VIRTUAL NITROGEN PRESSURE OF PARTLY CRACKED AMMONIA

1. Statement

Pure NH₃ is cracked to the fraction a, its composition is then frozen, and the gas meets a nitride surface at temperature T and total pressure P. If the surface exchanges nitrogen with NH₃ and H₂ but not with N₂, the gas imposes on the solid the nitrogen potential of N₂ at the virtual pressure

p_v = K (1 − a)² (1 + a) / [P (3a/2)³],  0 < a < 1,

where K is the equilibrium constant of 2 NH₃ ⇌ N₂ + 3 H₂ at the temperature of the solid, in units of pressure squared. The derivation follows from the premises below.

2. Premises and conventions

(i) The gas is an ideal mixture. The chemical potential of species i, per mole, is

μ(i) = μ°(i) + RT ln[p(i)/p°],  (1)

where p(i) is the partial pressure, p° is the standard pressure and μ°(i) depends on T alone.

(ii) The feed is pure NH₃. The fraction a of its molecules has reacted to N₂ and H₂, and no other gas species forms. Cracking then stops. The temperature at which it took place does not enter, because a describes its outcome completely.

(iii) At the surface the frozen gas has the temperature T of the solid and the total pressure P. Thus P is the pressure after cracking, not the pressure of the original NH₃.

(iv) Surface nitrogen, written N(s), is in equilibrium with NH₃ and H₂ through

NH₃ ⇌ N(s) + (3/2) H₂.  (2)

Exchange between N(s) and N₂ is blocked, and so is the reaction of NH₃ to N₂ at the surface. Hydrogen does not enter the solid.

(v) The flow renews the gas, so that reaction (2) leaves its composition unchanged. Section 8 replaces this premise by a finite uptake.

The equilibrium constant is defined by

K = p(N₂) p(H₂)³ / p(NH₃)² at full equilibrium at T.  (3)

Full equilibrium requires μ(N₂) + 3μ(H₂) = 2μ(NH₃). Inserting (1) gives

RT ln(K/p°²) = 2μ°(NH₃) − μ°(N₂) − 3μ°(H₂).  (4)

The power of p° is 2 because four product molecules replace two reactant molecules.

3. Composition of the frozen gas

Take one mole of NH₃ as the feed. Cracking consumes a mol of it. Each mole consumed contains one mole of nitrogen atoms and three moles of hydrogen atoms, and therefore gives 1/2 mol N₂ and 3/2 mol H₂. The amounts after cracking are

n(NH₃) = 1 − a,
n(N₂) = a/2,
n(H₂) = 3a/2.

Their sum is 1 − a + a/2 + 3a/2 = 1 + a. The partial pressure of each species is its mole fraction times P:

p(NH₃) = P (1 − a)/(1 + a),  (5)
p(N₂) = P (a/2)/(1 + a),  (6)
p(H₂) = P (3a/2)/(1 + a).  (7)

4. Nitrogen potential at the surface

Let dξ moles of nitrogen pass from NH₃ to the surface at constant T and P. The gas loses dξ mol NH₃ and gains (3/2) dξ mol H₂, while the surface gains dξ mol N(s). The Gibbs energy of gas and solid together changes by

dG = [μ(N) + (3/2) μ(H₂) − μ(NH₃)] dξ,

where μ(N) is the chemical potential of N(s). By premise (iv) the step can run in both directions. At equilibrium neither direction may lower G, so the bracket vanishes:

μ(N) = μ(NH₃) − (3/2) μ(H₂).  (8)

Opening the exchange with N₂ as well would add the condition μ(N) = μ(N₂)/2. Together with (8) this would require μ(N₂) + 3μ(H₂) = 2μ(NH₃), which is full equilibrium of the gas. Blocking that exchange removes the second condition, so (8) can hold for a gas that is not at full equilibrium.

Inserting (1) into (8) gives

μ(N) = μ°(NH₃) − (3/2) μ°(H₂) + RT ln[p(NH₃)/p°] − (3/2) RT ln[p(H₂)/p°].  (9)

5. From nitrogen potential to virtual pressure

The virtual pressure p_v is defined as the pressure of ideal N₂ at T whose chemical potential per nitrogen atom equals μ(N):

μ(N) = (1/2) {μ°(N₂) + RT ln(p_v/p°)}.  (10)

It expresses a chemical potential on a pressure scale. It is not a mechanical pressure, and no part of the apparatus carries it. For a real N₂ gas of the same chemical potential, p_v is the fugacity, since fugacity is defined by the ideal-gas form of the chemical potential.

Equate (9) and (10), multiply by 2 and collect the standard terms:

RT ln(p_v/p°) = 2μ°(NH₃) − 3μ°(H₂) − μ°(N₂) + 2RT ln[p(NH₃)/p°] − 3RT ln[p(H₂)/p°].

By (4) the three standard terms are RT ln(K/p°²). Division by RT and exponentiation give

p_v/p° = (K/p°²) [p(NH₃)/p°]² [p(H₂)/p°]⁻³.

On the right the powers of p° are −2, −2 and +3, which add to −1. This matches the left side, so p° cancels:

p_v = K p(NH₃)² / p(H₂)³.  (11)

The partial pressure of N₂ is absent from (11), as the blocked exchange requires. Insert (5) and (7):

p_v = K · [P² (1 − a)²/(1 + a)²] · [(1 + a)³/(P³ (3a/2)³)].

One factor 1 + a remains in the numerator and one factor P in the denominator:

p_v = K (1 − a)² (1 + a) / [P (3a/2)³] = (8/27) K (1 − a)² (1 + a) / (P a³).  (12)

This is the stated result. Since K has the dimension of pressure squared, K/P is a pressure, and the remaining factor is a pure number.

6. Comparison with the actual N₂ pressure

Dividing (12) by (6) gives

p_v/p(N₂) = (16/27) K (1 − a²)² / (P² a⁴).  (13)

Let Q = p(N₂) p(H₂)³/p(NH₃)² be formed with the partial pressures of the frozen gas. By (11) the same ratio is K/Q. The virtual pressure therefore exceeds the actual N₂ pressure exactly when Q < K, that is, when NH₃ still has a thermodynamic drive to crack.

The two pressures coincide at the equilibrium fraction a_e. Setting (13) equal to 1 and taking the positive square root gives

(1 − a_e²)/a_e² = (3√3/4) P/√K,

and hence

a_e = [1 + (3√3/4) P/√K]^(−1/2).  (14)

The quantity (1 − a²)/a² = 1/a² − 1 falls as a rises. Consequently p_v > p(N₂) for a < a_e, and p_v < p(N₂) for a > a_e. At a = a_e the constrained result passes into the ordinary equilibrium result.

The excess nitrogen potential per mole of nitrogen atoms, relative to the actual N₂ in the gas, follows from (1) and (10):

μ(N) − μ(N₂)/2 = (RT/2) ln[p_v/p(N₂)].  (15)

7. Dependence on cracking and pressure

At fixed T and P the logarithm of (12) has the derivative

d ln p_v/da = −2/(1 − a) + 1/(1 + a) − 3/a.

Over the common denominator a(1 − a²) the numerator is

−2a(1 + a) + a(1 − a) − 3(1 − a²) = −3 − a,

because the terms in a² cancel. Therefore

d ln p_v/da = −(3 + a)/[a (1 − a²)].  (16)

This is negative throughout 0 < a < 1, so further cracking lowers the virtual pressure. Multiplication by a gives the logarithmic sensitivity

d ln p_v/d ln a = −(3 + a)/(1 − a²).  (17)

As a tends to zero this sensitivity tends to −3, and a³ p_v tends to (8/27) K/P. The cube comes from the three H₂ molecules in (3). As a tends to 1, p_v tends to zero because NH₃ disappears.

At fixed T and a, (12) gives p_v ∝ 1/P. A common factor f on all partial pressures changes p(NH₃)² by f² and p(H₂)³ by f³, so their quotient changes by 1/f. Lowering the total pressure of a gas with frozen composition thus raises its virtual nitrogen pressure.

8. Carrier gas and finite uptake

Let the feed contain r mol of a carrier gas per mole of NH₃. The carrier takes no part in reaction (2); by premise (iv), added N₂ also qualifies. Let the surface have taken up nitrogen from b mol NH₃ per mole of NH₃ fed, with a + b < 1, and let the released H₂ mix with the gas. The amounts that enter (11) are then

n(NH₃) = 1 − a − b,
n(H₂) = 3(a + b)/2.

With the a/2 mol N₂ from cracking and the r mol of carrier, the total is

1 − a − b + 3(a + b)/2 + a/2 + r = 1 + a + b/2 + r.

Equation (11) holds for the local partial pressures and gives

p_v = K (1 − a − b)² (1 + a + b/2 + r) / {P [3(a + b)/2]³}.  (18)

For b = 0 and r = 0 this is (12). With b = 0, the carrier multiplies (12) by 1 + r/(1 + a), in agreement with the effect of a lower pressure of the active gases.

The derivative with respect to uptake is

d ln p_v/db = −2/(1 − a − b) − 3/(a + b) + 1/[2(1 + a + b/2 + r)].

The last term is below 1/2, whereas 3/(a + b) is above 3. The derivative is therefore negative, and uptake lowers the virtual pressure. Equation (18) also resolves the divergence of (12) at a = 0: for uncracked feed, any positive uptake b supplies hydrogen and makes p_v finite.

9. Stability of a nitride

Let MN be a stoichiometric nitride and M its pure condensed metal, both at T and P. Their dissociation fugacity p_d is defined by coexistence with N₂:

μ(MN) − μ(M) = (1/2) {μ°(N₂) + RT ln(p_d/p°)}.  (19)

Nitridation by the frozen gas is M + NH₃ → MN + (3/2) H₂. Its affinity, the Gibbs energy released per mole of MN formed, is

A = μ(M) + μ(NH₃) − μ(MN) − (3/2) μ(H₂).

By (8) the two gas terms combine to μ(N). Inserting (10) and (19) cancels μ°(N₂) and p°:

A = (RT/2) ln(p_v/p_d).  (20)

For p_v > p_d the affinity is positive and the gas can turn M into MN. For p_v < p_d it is negative, and the reverse reaction, decomposition of MN by H₂ to M and NH₃, lowers the Gibbs energy.

The limit is the critical fraction a_c at which p_v = p_d. With c = (27/8) P p_d/K, (12) gives (1 − a_c)² (1 + a_c) = c a_c³. Expanding the left side as 1 − a_c − a_c² + a_c³ leads to

(1 − c) a_c³ − a_c² − a_c + 1 = 0.  (21)

By (16), p_v falls continuously from arbitrarily large values to zero as a runs from 0 to 1. Hence (21) has one root in this interval for every positive c. Integrating (16) from a to a_c and using (20) gives the equivalent form

A = (RT/2) ∫ (3 + x)/[x (1 − x²)] dx, taken from x = a to x = a_c.  (22)

The affinity is thus positive for a < a_c.

10. Numerical illustration: a model of InN

Consider a model of InN in contact with pure condensed indium at T = 850 K. The gas is NH₃ cracked to 5 percent, without carrier gas or uptake, at P = 1 bar. The standard pressure is p° = 1 bar. Two parameters of the model are assumed: K/p°² = 3 × 10⁵ for the ammonia reaction, and a dissociation fugacity p_d = 10⁵ bar for the nitride. The results below belong to this model and are not measured properties of InN.

Equations (5) to (7) give the partial pressures

p(NH₃) = 0.905 bar,
p(N₂) = 0.0238 bar,
p(H₂) = 0.0714 bar.

The virtual nitrogen pressure from (12) is

p_v = 6.74 × 10⁸ bar.

By (15) the nitrogen potential at the surface lies 85.0 kJ per mole of nitrogen atoms above that of the actual N₂ in the gas. By (17) the local exponent of p_v with respect to a is −3.06.

The virtual pressure exceeds p_d by the factor 6740. Equation (20) then gives an affinity of nitridation of A = 31.2 kJ/mol, so in this model the gas stabilises the nitride against decomposition to metal.

Equation (21) places the stability limit at a cracked fraction of 60.6 percent, while full equilibrium of the gas, by (14), corresponds to 99.88 percent. Since a_c < a_e, the model nitride loses its stability before the ammonia reaches full equilibrium. At the given 5 percent it lies on the stable side of the limit, with a virtual nitrogen pressure of 6.74 × 10⁸ bar in a gas whose total pressure is 1 bar.

The nitrogen pressure, virtual and actual, is plotted on a logarithmic scale against the cracked fraction a for the model at T = 850 K and P = 1 bar, with K/p°² = 3 × 10⁵. The virtual pressure falls steadily with cracking and crosses the dissociation fugacity p_d = 10⁵ bar at a_c, yet it stays above the actual N₂ pressure over the whole range shown.

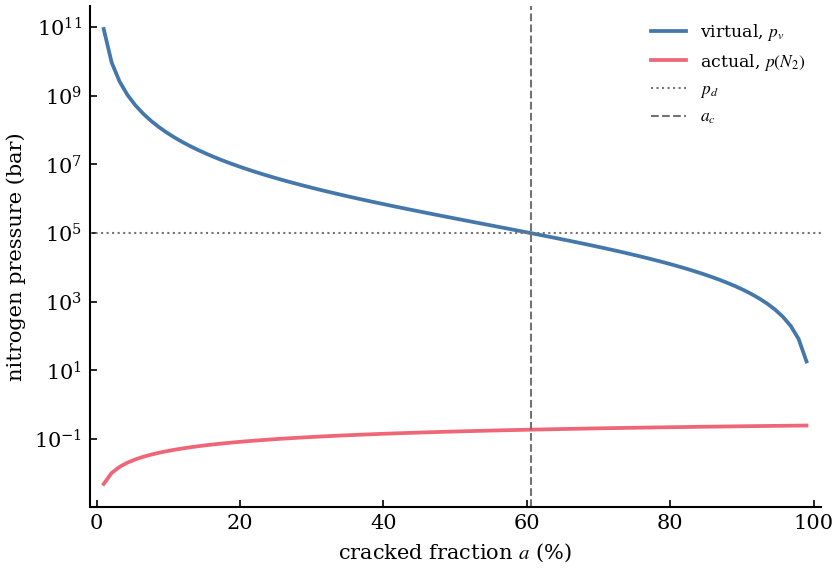

